An isolated orbital at energy $e_0$ has one level, at $E=e_0$, and an electron in that level is always on the orbital. Now make the orbital one site of an infinite triangular lattice, a one-electron model with one $s$ orbital per site and hopping $-|h|$ between nearest neighbours. All other sites have energy zero. How much of the bound electron stays on the special site?

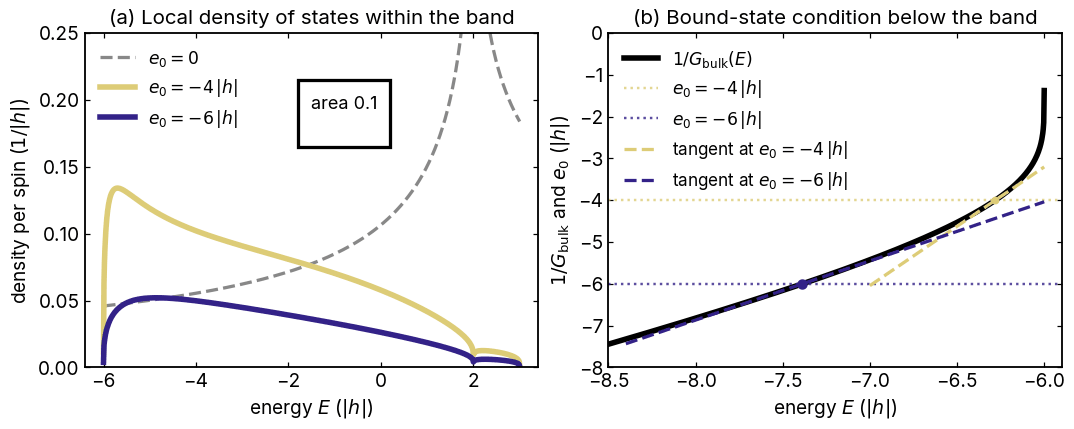

One rule carries over: a bound level lies where $1/G=e_0$, with $G(E)$ the Green function on the site before its energy is shifted. For the isolated orbital, $1/G=E$, a straight line of slope one. In the lattice, $1/G$ becomes the black curve in (b), and two things change.

First, the level drops below $e_0$. The dark blue dot, for $e_0=-6|h|$, sits near $-7.4|h|$, pushed down by its coupling to the surrounding sites.

Second, the curve is steeper than one. The excess slope is the probability of finding the bound electron elsewhere, divided by that of finding it on the site. The share on the site is therefore

$$w=\frac{1}{\text{slope at the dot}}.$$

The dark blue tangent rises by about 3.4 over a run of 2.4, a slope of 1.4, so $w\approx0.7$. Panel (a) offers an independent check. The site's total density per spin integrates to one, and these attractive sites have no bound level above the band. The missing 0.3 must therefore lie under the dark blue curve: about three of the boxes drawn there.

Now take the yellow tangent, for $e_0=-4|h|$, and check your $w$ by counting boxes under the yellow curve. The majority has changed sides: this bound electron is more often on the surrounding sites than on the one that binds it. Towards the left of (b) the black curve flattens towards slope one, and the isolated orbital returns.